WASHBOARD THRESHOLD: HOW DOES IT RESPOND?

A silicon self-interstitial travels at constant speed v along a channel in crystalline silicon. The channel repeats after a distance d. What happens to the speed needed for electronic excitation when the period, the harmonic, the energy to be bridged, the ion or its levels are changed?

Cover the lines below each "Predict" until you have committed to a sign and, if you can, a factor.

THE MODEL AND ITS CONVENTIONS

The electrons are independent, the valence states are full and the conduction states are empty. The ion sits at X = vt on the channel axis z. Its localised levels rise and fall with X and return to the same values after each period d. Through them and through its potential, the ion acts on the band electrons as a perturbation W, treated to first order. Moving the ion by d shifts W by d and changes nothing else.

An electron goes from a valence state i to a conduction state f. The energy gained is ΔE. The wave number along the channel changes by Δk = k_f − k_i, taken between −π/d and π/d. We write Δk = 2πφ/d, so φ is a pure number between −1/2 and 1/2. The wave vector across the channel may change freely, because the ion is localised in those directions. Planck's constant is h, and ħ = h/2π.

STEP 1: ONE PERIOD

Let B(X) be the matrix element of W between i and f.

Predict: the ion moves on by one period. Does B return to its old value?

It returns up to a phase. A Bloch state acquires the factor exp(ikd) when its argument is shifted by d. The final state enters as a complex conjugate, so

B(X + d) = exp(−iΔk d) B(X).

The first-order amplitude is the time integral of B(vt) exp(iΔE t/ħ), divided by iħ. One period lasts d/v. Each period therefore contributes the amplitude of the period before it, multiplied by exp(iθ), with

θ = ΔE d/(ħv) − Δk d.

STEP 2: MANY PERIODS

Let A₀ be the amplitude from the first period. After N periods the excitation probability of the pair is

P = |A₀|² sin²(Nθ/2)/sin²(θ/2).

Predict: for which θ does P keep growing with N?

For θ = 2πm, with m an integer, all contributions have the same phase and P = N²|A₀|². For any other θ, P stays below |A₀|²/sin²(θ/2), however long the path.

Over one interval of length 2π in θ, the ratio of squared sines has the area 2πN. With a continuous set of pairs and a smooth |A₀|², the number of excitations thus grows in proportion to N. That is a steady loss per unit length.

Setting θ = 2πm gives the energy condition

ΔE = (m + φ) h v/d, with m + φ > 0.

For φ = 0 this is m quanta of the washboard frequency v/d.

STEP 3: THE THRESHOLD

Take all pairs with a given φ, and let D be their lowest excitation energy. Since ΔE cannot be less than D, harmonic m needs

v ≥ D d/[(m + φ) h].

For φ = 0 this becomes v ≥ D d/(m h). Above this speed the harmonic causes steady loss if pairs with the required energy exist and their A₀ is not zero. The threshold belongs to one harmonic and one φ. It is not a floor beneath all electronic loss.

For an ion of mass M, the kinetic energy at threshold is

K = (M/2) {D d/[(m + φ) h]}².

So v is proportional to D and d, while K is proportional to M, D² and d².

THE STARTING CASE

The fundamental gap of silicon at 300 K is 1.12 eV (listed by Wing 2021). We use it for D. The model has an assumed period d = 0.5 nm, and its band-edge pair is assumed to have φ = 0. The ion mass is 28.085 amu, and we take m = 1. Then

threshold speed: v₁ = 1.35 × 10⁵ m/s
threshold energy: K₁ = 2670 eV
time per period: d/v₁ = 3.69 fs

One excitation across the gap takes 0.042 % of this kinetic energy. To first order, the relative change of speed is half as large. These results belong to the model with its assumed period and band-edge pair.

In each change below, everything not mentioned keeps its starting value.

CHANGE 1: A SHORTER PERIOD

The assumed period is reduced from 0.5 nm to 0.35 nm.

Predict: must the ion go faster or slower to reach the threshold?

Reasoning: at a given speed, a shorter period is crossed in less time. The washboard frequency is higher and each quantum is larger. A slower ion can now bridge the same gap.

Calculation: the speed is multiplied by the ratio of the periods, 0.700, and becomes 9.48 × 10⁴ m/s. The energy is multiplied by the square of that ratio and becomes 1310 eV.

CHANGE 2: THE SECOND HARMONIC

We now ask for the onset of m = 2.

Predict: what are the factors for speed and energy?

Reasoning: two quanta share the gap, so each needs half the energy. Half the frequency suffices, hence half the speed.

Calculation: the speed falls to 6.77 × 10⁴ m/s. The energy falls to one quarter, 667 eV.

Now turn the question round. The ion moves at 0.4 of v₁.

Predict: has every harmonic dropped out?

The condition for φ = 0 is m ≥ v₁/v = 2.5. The lowest harmonic that meets it is m = 3. Slowing the ion closes the low harmonics first. Whether the remaining ones cause loss depends on their A₀.

The energy mhv/d that harmonic m supplies at φ = 0 is plotted against the ion speed v for m = 1, 2 and 3, with the period held at 0.5 nm. Each harmonic reaches its threshold where its line crosses the gap D = 1.12 eV. At the marked speed, 0.4 of v₁, the lines for m = 1 and m = 2 lie below the gap and the line for m = 3 lies above it.

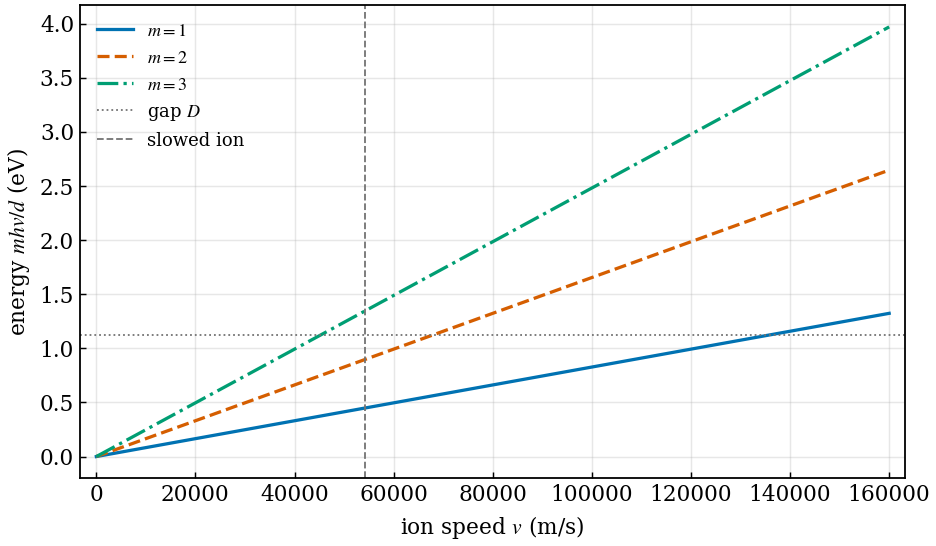

CHANGE 3: DIRECT PAIRS ALONE

We now count those pairs alone whose full wave vector is the same before and after, across the channel as well as along it.

Predict: does this restriction raise or lower the threshold?

Reasoning: removing pairs cannot lower the smallest energy in the set. For silicon it raises it, because the direct gap is 3.35 eV (listed by Tiago 2004), which is larger than the fundamental gap. The ion needs a higher washboard frequency.

Calculation: the speed is multiplied by 2.99 and becomes 4.05 × 10⁵ m/s. The energy is multiplied by 8.95 and becomes 2.39 × 10⁴ eV.

CHANGE 4: A HEAVIER ION

An arsenic ion of mass 74.922 amu takes the place of the silicon ion in the same channel.

Predict: what happens to the threshold speed, and what happens to the threshold energy?

Reasoning: the phase θ contains the time per period but not the ion mass. The threshold speed stays the same. At that speed the heavier ion carries more kinetic energy.

Calculation: the speed remains 1.35 × 10⁵ m/s. The energy is multiplied by the mass ratio, 2.67, and becomes 7120 eV.

CHANGE 5: A SHIFTED LOCALISED LEVEL

The mean energy of a localised level is raised, while its modulation still repeats after d. The band energies stay as they were.

Predict: does the threshold follow the level?

Reasoning: the shift can change W, and with it A₀. It changes neither the period nor the energies of the initial and final band states, so θ is the same.

Calculation: ΔE, d and φ are unchanged, hence the threshold speed changes by zero. The size of the loss above threshold may change through |A₀|².

CHANGE 6: BAND EDGES APART ALONG THE CHANNEL

Suppose instead that the band-edge pair has an assumed φ = 0.2, with the same gap D.

Predict: does the first-harmonic onset rise or fall?

Reasoning: the moving ion transfers energy ħv for each unit of wave number along its path. A positive φ adds to the transfer from the harmonic, so a lower speed is enough.

Calculation: the speed is divided by 1 + φ and becomes 1.13 × 10⁵ m/s. The energy becomes 1850 eV.

Predict: the ion now travels the other way. Does the onset rise?

For the same pair, reversal changes the sign of φ, and its onset would be 1.69 × 10⁵ m/s. But without a magnetic field, time reversal supplies a partner pair with both wave vectors reversed and the same energies. For the reversed ion, that partner has the positive φ. The lower onset therefore stays at 1.13 × 10⁵ m/s in both directions.

TWO CHANGES THAT COMPETE

The gap D is reduced by 5 %, and the period d is stretched by 2 %.

Predict: which change wins, and by how much does K shift?

Reasoning: K depends on the square of D and the square of d. For small changes,

δK/K = 2 δD/D + 2 δd/d.

The reduction of the gap is the larger of the two, so K falls. The linear estimate is −6 %.

Calculation: multiplying the changed factors and squaring gives −6.10 %.

A LAST PREDICTION

Use the arsenic ion, the shorter period and the second harmonic together, with φ = 0. The heavier mass raises K, while the other two changes lower it.

Predict: is the threshold energy above or below K₁?

The factors multiply:

K/K₁ = (M_As/M_Si) (d_short/d)² (1/2)² = 0.327.

The threshold energy is 872 eV, below the starting value. The mass enters to the first power, whereas the shorter period and the higher harmonic each act through a square.